**Mixed first- and second-order decay after a flash: trap-assisted and radiative recombination in GaAs**

**1. Premises and conventions**

A light flash fills a GaAs film with electron–hole pairs. The pairs then vanish through two parallel channels: capture at traps, and radiative recombination. The model rests on these premises.

- P1. The electron density n and the hole density p are uniform in the film, and no carrier is lost at its surfaces.
- P2. There are no free carriers before the flash. The flash ends at t = 0 and leaves n = p = c₀ > 0.
- P3. There is one kind of trap, of density N, which holds one electron or none. The filled fraction is f. Empty traps capture electrons with coefficient Cₙ > 0, and filled traps capture holes with coefficient Cₚ > 0. Emission from traps and thermal generation of carriers are left out.
- P4. Radiative recombination has the rate B n p, in events per volume and time, with B > 0. The emitted photons leave the film without creating new pairs.
- P5. N, Cₙ, Cₚ and B are constant in time, and there is no further loss channel.
- P6. At t = 0 the traps are filled to the fraction f* = Cₙ/(Cₙ + Cₚ). Fixed charge makes the film neutral at this filling when n = p.

Densities are numbers per volume. First-order constants have the unit s⁻¹; B, Cₙ, Cₚ and k₂ have the unit cm³ s⁻¹.

Convention for the factor 2: k₂ is defined by writing the second-order loss of c as 2k₂c². For a reaction 2C → products with k₂c² events per volume and time, the 2 counts the two particles lost per event. A radiative event removes one pair, and there are Bc² events per volume and time when n = p = c. Hence

B = 2k₂.

The equations below keep 2k₂, so that they hold for both cases.

**2. Three balances reduce to one**

The balances for electrons, holes and filled traps are

dn/dt = −CₙN(1 − f)n − Bnp
dp/dt = −CₚNfp − Bnp
N df/dt = CₙN(1 − f)n − CₚNfp.

Try n = p = c(t) with f = f*. Since 1 − f* = Cₚ/(Cₙ + Cₚ), the two capture rates are

electrons: CₙN(1 − f*)c = N CₙCₚ c/(Cₙ + Cₚ)
holes: CₚNf*c = N CₙCₚ c/(Cₙ + Cₚ).

They are equal. The third balance then gives df/dt = 0, so f stays at f*. The first two balances become the same equation,

dc/dt = −k₁c − 2k₂c², with k₁ = N CₙCₚ/(Cₙ + Cₚ) and 2k₂ = B. (1)

The right-hand sides of the three balances are polynomials in n, p and f. By the Picard–Lindelöf theorem the initial values therefore admit one solution. The trial functions meet the initial values of P2 and P6, so they are that solution once c solves (1) with c(0) = c₀.

The trap channel is thus first order in c because the filling f is constant. The radiative channel is second order because each event needs an electron and a hole.

**3. Integration**

Equation (1) is nonlinear in c but linear in the reciprocal. Put u = 1/c, for c > 0:

du/dt = −(1/c²) dc/dt = k₁u + 2k₂.

Multiply by exp(−k₁t) and collect the terms in u:

d[u exp(−k₁t)]/dt = 2k₂ exp(−k₁t).

Integrate from 0 to t, with u(0) = 1/c₀:

u exp(−k₁t) − 1/c₀ = (2k₂/k₁)[1 − exp(−k₁t)].

Solve for u and use the common denominator k₁c₀:

u = [(k₁ + 2k₂c₀) exp(k₁t) − 2k₂c₀]/(k₁c₀).

The reciprocal is the decay law:

**c(t) = k₁c₀/[(k₁ + 2k₂c₀) exp(k₁t) − 2k₂c₀].** (2)

Two dimensionless quantities shorten it:

y = 2k₂c₀/k₁, τ = k₁t. (3)

Here y is the ratio of the second-order to the first-order loss rate at t = 0. Dividing numerator and denominator of (2) by k₁ gives

c/c₀ = 1/[(1 + y) exp(τ) − y]. (4)

The denominator equals exp(τ) + y[exp(τ) − 1], which is at least 1 for τ ≥ 0. So c stays positive and finite, and the use of 1/c was justified. At τ = 0 the denominator is 1 and c = c₀.

**4. Limits and time marks**

*No second-order channel.* For k₂ → 0, (2) becomes c = c₀ exp(−k₁t).

*No first-order channel.* Divide numerator and denominator of (2) by k₁:

c = c₀/{exp(k₁t) + 2k₂c₀[exp(k₁t) − 1]/k₁}.

For k₁ → 0 at fixed t, [exp(k₁t) − 1]/k₁ → t, so c = c₀/(1 + 2k₂c₀t).

*Late times.* Multiply (4) by exp(τ) and let τ → ∞:

(c/c₀) exp(τ) → 1/(1 + y). (5)

The tail is exponential with rate constant k₁. Extended back to t = 0, it meets the axis at c₀/(1 + y), below the true initial value. The ratio of the true to the extrapolated initial value is 1 + y.

*Half-time.* Setting c/c₀ = 1/2 in (4) gives (1 + y) exp(τ) − y = 2, so

t½ = (1/k₁) ln[(2 + y)/(1 + y)]. (6)

Since (2 + y)/(1 + y) = 1 + 1/(1 + y), t½ falls as y grows at fixed k₁. Equation (1) does not contain t explicitly, so the decay may be restarted from c₀/2 with y/2 in place of y. Each further half-time is therefore longer than the one before, and the sequence tends to (ln 2)/k₁.

**5. Yields of the two channels**

Let Φ₁ be the fraction of the initial pairs that is finally lost at traps:

Φ₁ = (1/c₀) ∫₀^∞ k₁c dt.

By (1), c falls steadily from c₀ to 0, so it can serve as the integration variable, with dt = −dc/(k₁c + 2k₂c²). The factor c cancels:

Φ₁ = (1/c₀) ∫₀^c₀ k₁ dc/(k₁ + 2k₂c).

With z = c/c₀ this is

Φ₁ = ∫₀¹ dz/(1 + yz) = **ln(1 + y)/y.** (7)

The integrand 1/(1 + yz) is the share of the trap channel in the momentary loss rate when the density is zc₀. The yield is the mean of this share over all densities passed on the way down. At the start, z = 1 and the share is 1/(1 + y); it rises towards 1 as z → 0. Hence, for y > 0,

1/(1 + y) < Φ₁ < 1.

The initial branching ratio therefore underestimates the trap yield. The integrand falls with y at each z > 0, so Φ₁ falls as c₀ is raised at fixed k₁ and k₂. Its limits are 1 for y → 0 and 0 for y → ∞.

The share of the trap channel is plotted against y, the only parameter on which it depends, both as the final yield Φ₁ and as the initial share 1/(1 + y). Both curves fall from near 1 towards 0, but the yield stays above the initial share, and the gap is widest at intermediate y.

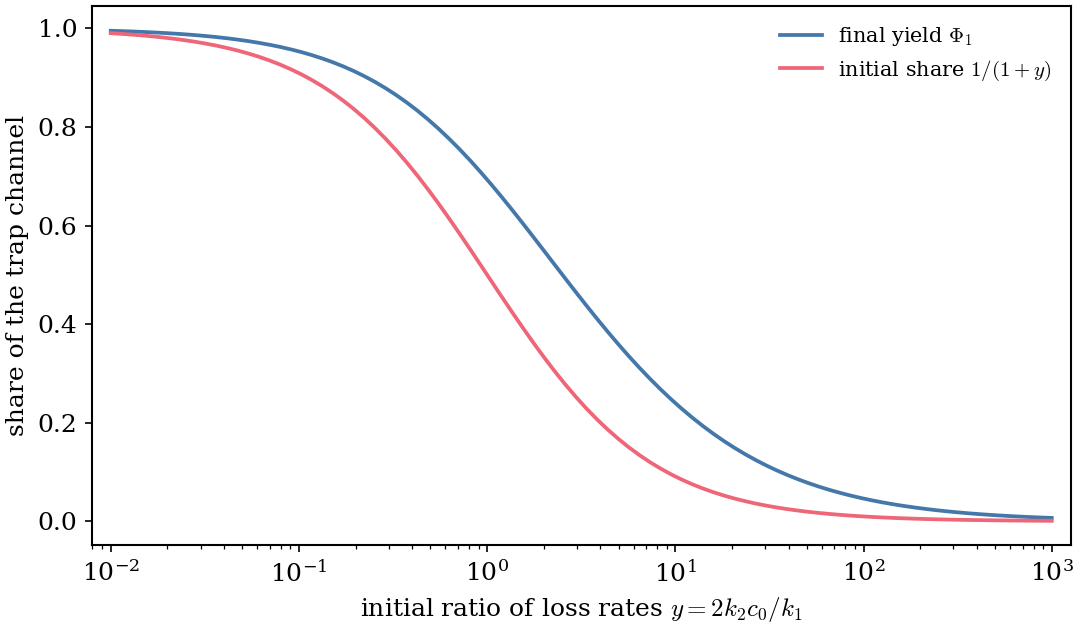

Integrating (1) over all times gives −c₀ = −∫₀^∞ k₁c dt − ∫₀^∞ 2k₂c² dt. The fraction lost through the second-order channel is therefore

Φ₂ = 1 − ln(1 + y)/y. (8)

For carriers, each radiative event removes one pair, so Φ₂ is also the number of photons emitted per initial pair. For 2C → products, the number of events per initial particle is Φ₂/2.

*Yield up to a finite time.* Write (4) as c/c₀ = exp(−τ)/[1 + y − y exp(−τ)]. The numerator is 1/y times the derivative of the denominator with respect to τ. Integrating from 0 to τ gives

Φ₁(t) = (1/y) ln{1 + y[1 − exp(−k₁t)]}. (9)

For t → ∞ this returns (7). The pairs lost radiatively by time t make up the rest of the balance:

Φ₂(t) = 1 − c(t)/c₀ − Φ₁(t). (10)

**6. What an absorbance trace fixes**

A weak probe beam crosses the film over the path l. Let A be the decadic absorbance added by the pairs: the transmitted intensity is 10^(−A) times its value without the flash. Two premises are added.

- P7. A = εlc, with a constant decadic cross-section ε > 0 per pair.
- P8. The probe creates no pairs, and changes in reflection are left out.

Put c = A/(εl) into (1) and multiply by εl:

dA/dt = −k₁A − κA², with κ = 2k₂/(εl). (11)

This has the form of (1), with κ in place of 2k₂ and A₀ = εlc₀ in place of c₀. By (2),

A(t) = k₁A₀/[(k₁ + κA₀) exp(k₁t) − κA₀]. (12)

The trace thus depends on the three quantities A₀, k₁ and κ.

*These three are fixed by the trace.* Take readings A₀, A₁, A₂ at the times 0, Δ, 2Δ and form vⱼ = 1/Aⱼ. With q = exp(k₁Δ), the linear equation for the reciprocal gives, for each step,

vⱼ₊₁ = qvⱼ + (κ/k₁)(q − 1).

Subtracting the first step from the second removes κ:

q = (v₂ − v₁)/(v₁ − v₀). (13)

The denominator equals (q − 1)(v₀ + κ/k₁), which is positive. Then

k₁ = (ln q)/Δ, κ = k₁(v₁ − qv₀)/(q − 1). (14)

Three exact readings therefore determine A₀, k₁ and κ, and with κ the quotient k₂/(εl) = κ/2.

*k₂, c₀ and εl are not fixed separately.* For any s > 0 replace

k₂ → sk₂, c₀ → c₀/s, εl → sεl. (15)

Then A₀ = εlc₀ and κ = 2k₂/(εl) keep their values, and k₁ is untouched. By (12) the whole trace is unchanged. No fit to the trace can tell these parameter sets apart. An independent value of εl, or of c₀, removes the freedom.

*The yield is fixed all the same.* From the definitions,

y = 2k₂c₀/k₁ = κA₀/k₁. (16)

The factor εl cancels. The trace gives Φ₁ and Φ₂ without calibration of the absorbance, although it does not give k₂ itself.

**7. Numerical illustration: a GaAs film after a laser pulse**

*The flash.* A film of thickness 500 nm at 300 K absorbs 5 × 10⁻⁶ J/cm² from a pulse of wavelength 800 nm. The photon energy hc/λ, with c here the speed of light, is 1.55 eV. It exceeds the band gap of GaAs, 1.42 eV at 300 K (compiled value, Wing 2021), so one photon can lift an electron across the gap. With one pair per absorbed photon, spread evenly over the thickness, the initial density is

c₀ = (absorbed energy per area)/(photon energy × thickness) = 4.03 × 10¹⁷ cm⁻³.

*Assumed parameters.* The kinetic and optical coefficients belong to a model film:

- trap density N = 10¹⁵ cm⁻³ (assumed)
- electron capture Cₙ = 6 × 10⁻⁸ cm³ s⁻¹ (assumed)
- hole capture Cₚ = 3 × 10⁻⁸ cm³ s⁻¹ (assumed)
- radiative coefficient B = 2 × 10⁻¹⁰ cm³ s⁻¹ (assumed)
- decadic cross-section per pair ε = 10⁻¹⁷ cm² (assumed)

The probe crosses the film once at normal incidence, so l is the film thickness. The results below are those of the model.

*Rate constants.* The traps are filled to f* = 0.667. Equations (1) and (3) give

k₁ = 2.00 × 10⁷ s⁻¹
k₂ = B/2 = 1.00 × 10⁻¹⁰ cm³ s⁻¹
y = Bc₀/k₁ = 4.03.

At the start the radiative channel is the faster one, since y > 1. The first half-time from (6) is 9.07 ns. The half-time of the exponential tail is 34.7 ns.

*Decay.* Equations (4), (9), (10) and P7 give:

| t / ns | c / cm⁻³ | A | Φ₁(t) | Φ₂(t) |
|---|---|---|---|---|
| 0 | 4.03 × 10¹⁷ | 2.014 × 10⁻⁴ | 0 | 0 |
| 20 | 1.16 × 10¹⁷ | 5.799 × 10⁻⁵ | 0.210 | 0.502 |
| 40 | 5.62 × 10¹⁶ | 2.812 × 10⁻⁵ | 0.290 | 0.570 |

*Reading the trace backwards.* The three absorbances, taken before rounding, give q = 1.49 by (13). Equation (14) then returns k₁ = 2.00 × 10⁷ s⁻¹ and κ = 4.00 × 10¹¹ s⁻¹. By (16), y = κA₀/k₁ = 4.03, in agreement with the value found from the densities.

*The hidden scale.* A film with εl twice as large, B = 4.00 × 10⁻¹⁰ cm³ s⁻¹ and c₀ = 2.01 × 10¹⁷ cm⁻³ has the same k₁, the same y and the same absorbance at every time. This is (15) with s = 2.

*Yields.* The final shares are

Φ₁ = ln(1 + y)/y = 0.401
Φ₂ = 1 − Φ₁ = 0.599.

The initial branching ratio 1/(1 + y) = 0.199 would put the trap share too low, because the trap channel gains weight as the density falls. In this model film, **40.1 % of the pairs end at traps and 59.9 % recombine radiatively.**